# Two soft modes at the nematic quantum critical point in two dimensions

**Student:** The two quadrupolar distortions of a circular Fermi line differ by a rotation through $\pi/4$. How can they have different dynamics?

**Lecturer:** A wave vector $\mathbf q$ singles out a direction. Measure the angle $\theta$ of a momentum from $\mathbf q$ and define the form factors

$$d_L=\sqrt2\cos2\theta,\qquad d_T=\sqrt2\sin2\theta .$$

They are even and odd under $\theta\to-\theta$, so they do not mix.

Take a clean isotropic system at zero temperature, with Fermi velocity $v_F$ and density of states $N_F$ per area, spin included. The interaction multiplied by $N_F$ is $F(\theta-\theta')=\sum_lF_le^{il(\theta-\theta')}$, with $F_{-l}=F_l$. Unless stated otherwise, all harmonics except $l=\pm2$ vanish. That one has a finite range, $F_2(q)=F_2+\kappa q^2$ with $\kappa>0$. Define

$$s=\frac{\omega}{v_Fq},\qquad \delta=1+F_2,\qquad r=\delta+\kappa q^2 .$$

A probe shifts the fermion energies by $Ud_\alpha(\theta)e^{i(\mathbf q\cdot\mathbf x-\omega t)}$, where $\alpha=L,T$ and $\operatorname{Im}\omega>0$. It induces the quadrupole density $Q_\alpha=-N_FD_\alpha U$, which defines the retarded propagator $D_\alpha$. For $|s|\ll1$ we shall find

$$D_L^{-1}=r-2is+O(s^3),\qquad D_T^{-1}=r-4s^2-8is^3+O(s^4).\tag{1}$$

## First route: the sum of particle-hole bubbles

**Student:** Those two lines contain different powers of $s$. What Hamiltonian produces that from a single coupling?

**Lecturer:** Take a parabolic band $\xi_{\mathbf k}$, measured from the Fermi energy, in an area $\mathcal A$. Since $\sum_\alpha d_\alpha(\theta)d_\alpha(\theta')=2\cos2(\theta-\theta')$, our interaction is

$$H_{\rm int}=\frac1{2N_F\mathcal A}\sum_{\mathbf q,\alpha}F_2(q)\,\hat Q_\alpha(\mathbf q)\hat Q_\alpha(-\mathbf q),\qquad 
\hat Q_\alpha(\mathbf q)=\sum_{\mathbf k,\sigma}d_\alpha\,c^\dagger_{\mathbf k-\mathbf q/2,\sigma}c_{\mathbf k+\mathbf q/2,\sigma}.$$

With $f$ the Fermi function, the Kubo formula gives the free response $\Pi_\alpha$:

$$N_F\Pi_\alpha=2\int\frac{d^2k}{(2\pi)^2}\,d_\alpha^2\,\frac{f(\xi_{\mathbf k-\mathbf q/2})-f(\xi_{\mathbf k+\mathbf q/2})}{\xi_{\mathbf k+\mathbf q/2}-\xi_{\mathbf k-\mathbf q/2}-\hbar\omega}.$$

In the random-phase approximation the fermions respond freely to the probe plus the mean field, so $Q_\alpha=-N_F\Pi_\alpha[U+F_2(q)Q_\alpha/N_F]$. Hence

$$D_\alpha^{-1}=F_2(q)+\Pi_\alpha^{-1}=r+\left(\Pi_\alpha^{-1}-1\right).\tag{2}$$

For $q\ll k_F$, with $k_F$ the Fermi wave number, the numerator in the bubble becomes $-f'(\xi)\,\hbar v_Fq\cos\theta$. The radial integral leaves

$$\Pi_\alpha=\int_0^{2\pi}\frac{d\theta}{2\pi}\,d_\alpha^2\,\frac{\cos\theta}{\cos\theta-s}.$$

**Student:** You have dropped higher powers of $q/k_F$ while keeping $\kappa q^2$.

**Lecturer:** That is a premise. We take $q/k_F\to0$ at fixed $\kappa q^2$, which requires $\kappa k_F^2\gg1$.

For the angular integral put $\zeta=e^{i\theta}$. The roots of $\zeta^2-2s\zeta+1$ are $w$ and $1/w$, where

$$w=s-i\sqrt{1-s^2}$$

with the principal square root. For $\operatorname{Im}s>0$ the root $w$ lies inside the unit circle, so for $l\ge0$

$$J_l=\int_0^{2\pi}\frac{d\theta}{2\pi}\frac{\cos l\theta}{\cos\theta-s}=\oint\frac{d\zeta}{2\pi i}\frac{2\zeta^l}{\zeta^2-2s\zeta+1}=\frac{iw^l}{\sqrt{1-s^2}}.$$

Because $d_{L,T}^2=1\pm\cos4\theta$, we have $\Pi_{L,T}=1+s(J_0\pm J_4)$. Written out,

$$\Pi_L=1-4s^2+8s^4+\frac{2is(1-2s^2)^2}{\sqrt{1-s^2}},\qquad 
\Pi_T=1+4s^2-8s^4+8is^3\sqrt{1-s^2}.$$

In the reciprocal of $\Pi_L=1+2is-4s^2+O(s^3)$ the $s^2$ terms cancel, leaving $1-2is+O(s^3)$. The reciprocal of $\Pi_T$ is $1-4s^2-8is^3+O(s^4)$. Inserting both in (2) gives (1).

**Student:** Both channels lie inside the particle-hole continuum. Why does one lose its linear damping?

**Lecturer:** For real $s$ between $-1$ and $1$, absorption comes from the angles with $\cos\theta=s$, and $\operatorname{Im}\Pi_\alpha=s\,d_\alpha^2/\sqrt{1-s^2}$ with $d_\alpha$ evaluated there. At small $s$ these angles approach $\pm\pi/2$. There $d_L^2\to2$, whereas $d_T^2=8s^2(1-s^2)$ has a node, which costs two powers of $s$.

## Second route: the kinetic equation as a chain

**Student:** That derivation omitted every other Landau parameter. Charged fermions have a large $F_0$, and it could remove a soft mode.

**Lecturer:** Then start again from Landau's kinetic equation, and keep $a_0=1+F_0>0$ and $a_1=1+F_1>0$. Write the change in the quasiparticle distribution as $-f'(\xi)u(\theta)e^{i(\mathbf q\cdot\mathbf x-\omega t)}$. The quasiparticle energy shifts by

$$\Delta(\theta)=Ud_\alpha(\theta)+\int_0^{2\pi}\frac{d\theta'}{2\pi}F(\theta-\theta')u(\theta').$$

The linearised collisionless equation is $(\omega-v_Fq\cos\theta)u=v_Fq\cos\theta\,\Delta$, or

$$s\,u=\cos\theta\;\phi,\qquad \phi=u+\Delta .$$

Expand $u=\sqrt2\,[u_0/2+\sum_{l\ge1}u_l\cos l\theta]$ in the $L$ channel and $u=\sqrt2\sum_{l\ge1}u_l\sin l\theta$ in the $T$ channel, and expand $\phi$ likewise. Then $Q_\alpha=N_Fu_2$, and

$$\phi_0=a_0u_0,\qquad\phi_1=a_1u_1,\qquad\phi_2=ru_2+U,\qquad\phi_l=u_l\quad(l\ge3).$$

Multiplication by $\cos\theta$ couples neighbouring harmonics, so we obtain a semi-infinite chain:

$$2s\,u_l=\phi_{l-1}+\phi_{l+1}\qquad(l\ge1).$$

The two channels differ at its end. The $L$ chain ends with the continuity equation $su_0=\phi_1$, and the $T$ chain with $\phi_0=0$.

**Student:** For real $s$ the coefficients are real and there are no collisions. Where does damping come from?

**Lecturer:** From the condition at large $l$. For $l\ge3$ the recursion is solved by powers of the roots of $\zeta^2-2s\zeta+1$. A probe switched on slowly has $\operatorname{Im}s>0$, and a bounded solution must use the root of modulus below one, which is $w$. Thus $\phi_3=w\phi_2$. As $s$ reaches the real segment between $-1$ and $1$, this becomes a wave running out to high harmonics and carrying the distortion away from $l=2$.

On the other side of $l=2$, put $\phi_1=\lambda_\alpha\phi_2$. The equation for $l=1$ reads $2s\phi_1/a_1=\phi_0+\phi_2$. With $\phi_0=a_0\phi_1/s$ for $L$ and $\phi_0=0$ for $T$, it gives

$$\lambda_L=\frac{a_1s}{2s^2-a_0a_1},\qquad\lambda_T=\frac{a_1}{2s}.$$

The equation for $l=2$ is now $2su_2=(w+\lambda_\alpha)\phi_2$. Since $D_\alpha^{-1}=-U/u_2=r-\phi_2/u_2$,

$$D_\alpha^{-1}=r-\frac{2s}{w+\lambda_\alpha}.\tag{3}$$

At small $s$ we have $w=-i+s+O(s^2)$. The ratio $\lambda_L$ vanishes as $-s/a_0$, while $\lambda_T$ diverges. Therefore

$$D_L^{-1}=r-2is+O(s^2),\qquad D_T^{-1}=r-\frac{4s^2}{a_1}-\frac{8is^3}{a_1^2}+O(s^4).$$

For $a_0=a_1=1$ the linear terms in $w+\lambda_L$ cancel, and we recover (1). As for your objection, $F_0$ is absent from the $T$ channel and leaves the term $-2is$ unchanged, even as $a_0\to\infty$. The parameter $F_1$ changes the transverse coefficients but not the powers.

**Student:** Agreement of a few Taylor coefficients does not make (2) and (3) the same function.

**Lecturer:** Set $a_0=a_1=1$, and substitute $2s=w+1/w$ and $sJ_0=(w^2+1)/(w^2-1)$. Both routes then give

$$D_L^{-1}=r-\frac{(1+w^2)(1+w^4)}{w^2(2+w^2+w^4)},\qquad D_T^{-1}=r-\frac{(1+w^2)^2}{w^2(2+w^2)}.\tag{4}$$

## The two modes

**Student:** An inverse propagator is not yet a mode. Where are the soft poles, those with $s\to0$ as $r\to0$?

**Lecturer:** Continue through the segment $-1<s<1$ into the lower half-plane, keeping $a_0=a_1=1$. By (1), for $|r|\ll1$ the soft longitudinal pole is at $s\simeq-ir/2$. It crosses into the upper half-plane when $r$ turns negative, so $\delta=0$ marks the instability of the uniform state.

For the transverse poles, (4) gives $(1+w^2)^2=-r/(1-r)$ together with $4s^2=r(2+w^2)$. The relation $1+w^2=2sw\simeq-2is$ pairs the signs, and for $0<r<1$

$$s=\pm\frac{\sqrt r}{2}\left(1\mp i\sqrt{\frac r{1-r}}\right)^{1/2}=\pm\frac{\sqrt r}2-\frac{ir}4+O(r^{3/2}).$$

At $\delta=0$ we have $r=\kappa q^2$, and for $\kappa q^2\ll1$

$$\boxed{\;\omega_L\simeq-\frac i2v_F\kappa q^3,\qquad\omega_T\simeq\pm\frac12v_F\sqrt\kappa\,q^2-\frac i4v_F\kappa q^3\;}$$

Define the dynamical exponent by $|\omega|\propto q^z$. The soft longitudinal mode is overdamped, with $z=3$. The transverse mode has $z=2$ and propagates, because its ratio of decay rate to frequency, $\sqrt\kappa\,q/2$, vanishes with $q$. At both poles $s\to0$ as $q\to0$, which justifies the expansion. For $\kappa q^2\ll\delta\ll1$, both frequencies are linear in $q$ instead.

The spectral function $\operatorname{Im}D_\alpha$, from the unexpanded propagators (4), is plotted against real $s$ for $r=$ 0.01 and $r=$ 0.04, which at $\delta=0$ correspond to wave numbers a factor of 2 apart. The overdamped $L$ mode gives a broad hump near $s=r/2$, while the propagating $T$ mode gives a narrow peak near $s=\sqrt r/2$. Halving $q$ lowers $s$ by a factor of about 4 at the hump but only about 2 at the peak, as $z=3$ and $z=2$ require, and makes the peak sharper.

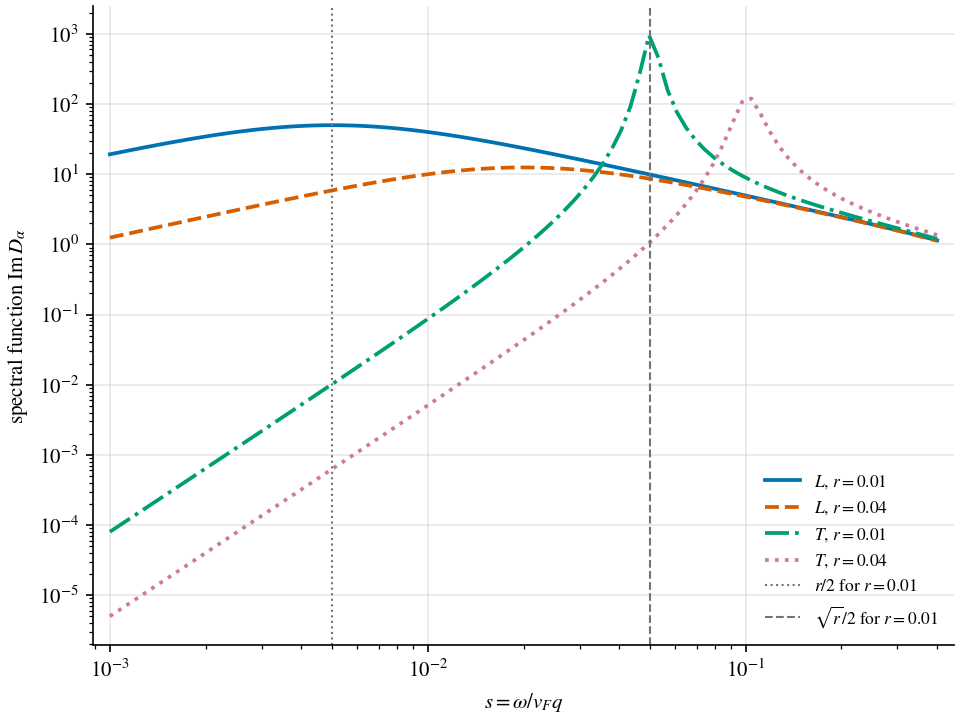

## A valley nematic for contrast

**Student:** An imbalance between two valleys can also break rotational symmetry. Would it have the same pair of modes?

**Lecturer:** As a model for an AlAs quantum well, assume two equally filled elliptical valleys with masses $m_x,m_y$ and $m_y,m_x$, and no scattering between them. The order parameter is the single density difference $Q=n_1-n_2$. Let $N_F$ count both valleys, and let their imbalance have the interaction parameter $r-1$.

Rescaling the momenta turns each ellipse into a circle. For $\mathbf q$ at an angle $\beta$ to the $x$ axis and Fermi energy $E_F$,

$$\Pi_j=1+\frac{is_j}{\sqrt{1-s_j^2}},\qquad s_j=\frac{\omega}{v_jq},\qquad v_1^2=2E_F\left(\frac{\cos^2\beta}{m_x}+\frac{\sin^2\beta}{m_y}\right),$$

and $v_2$ follows by exchanging the masses. Put $\Pi_\pm=(\Pi_1\pm\Pi_2)/2$. The two valleys feel the potentials $V\pm W$, where $W=U+(r-1)Q/N_F$, $V=F_0n/N_F$, and $n$ is the induced total density. Then $Q=-N_F(\Pi_+W+\Pi_-V)$ and $n=-N_F(\Pi_-W+\Pi_+V)$. Eliminating $n$ gives

$$D_v^{-1}=r-1+\left[\Pi_+-\frac{F_0\Pi_-^2}{1+F_0\Pi_+}\right]^{-1}=r-\frac i2(s_1+s_2)+O(s_j^2).\tag{5}$$

The form factor is now $\pm1$ and has no node, so linear damping survives in every direction. At $\delta=0$ there is one soft pole, $\omega\simeq-2i\kappa q^3v_1v_2/(v_1+v_2)$. It has $z=3$ and no soft propagating partner.

**Student:** How close are these leading-order poles to the roots of the unexpanded propagators?

**Lecturer:** Assume the model values $m_x=$ 1 $m_e$, $m_y=$ 0.25 $m_e$ and $\sqrt\kappa=$ 100 nm. Give the isotropic model the mass $m=\sqrt{m_xm_y}$ and an assumed $k_F=$ 0.1 nm⁻¹, so that $v_F=\hbar k_F/m=$ 2.32 × 10⁴ m/s. Give the valley model the same Fermi energy, and take $\beta=0$.

For a thin charged layer, $F_0=N_Fe^2/(2\epsilon_r\epsilon_0q)$ in SI units, with $m/\pi\hbar^2$ contributed to $N_F$ by each valley. For $\epsilon_r$ we adopt the static dielectric constant of AlAs, 10.06 (compiled room-temperature value, Ioffe Institute). At $\delta=0$ and $q=$ 0.001 nm⁻¹ we have $r=$ 0.010, and $F_0=$ 1880 in the isotropic model. The models' poles are:

| Quantity | Leading order (ns⁻¹) | Unexpanded root (ns⁻¹) |
|---|---|---|
| $L$ decay rate, $F_0=0$ | 0.1158 | 0.1158 |
| $L$ decay rate, charged layer | 0.1158 | 0.1164 |
| $T$ angular frequency | 1.158 | 1.159 |
| $T$ decay rate | 0.05788 | 0.05810 |
| Valley decay rate, charged layer | 0.2183 | 0.2208 |

## What each route assumes

**Student:** The two routes could agree because they share their premises. Which ones belong to which?

**Lecturer:** The first assumes a microscopic Hamiltonian with a parabolic band and a separable quadrupolar interaction. It sums bubbles of free fermions, with no self-energy or vertex corrections inside them. Its $v_F$ is the band velocity, and its $F_2$ is the bare coupling.

The second needs no Hamiltonian and no summation of diagrams. It assumes quasiparticles with finite $v_F$ and $N_F$ that obey the collisionless kinetic equation at the frequencies of both modes. Its parameters are the renormalised ones, with $F_0$ and $F_1$ free and $F_l=0$ for $l\ge3$.

Both assume a circular Fermi line, zero temperature, no disorder, $q\ll k_F$, and an approach from the symmetric side, $\delta\ge0$. Both take the analytic term $\kappa q^2$ as an input. Both are linear in the distortion and do not let the soft modes act back on the fermions, so $z=3$ and $z=2$ are the exponents of the Gaussian theory defined by these premises.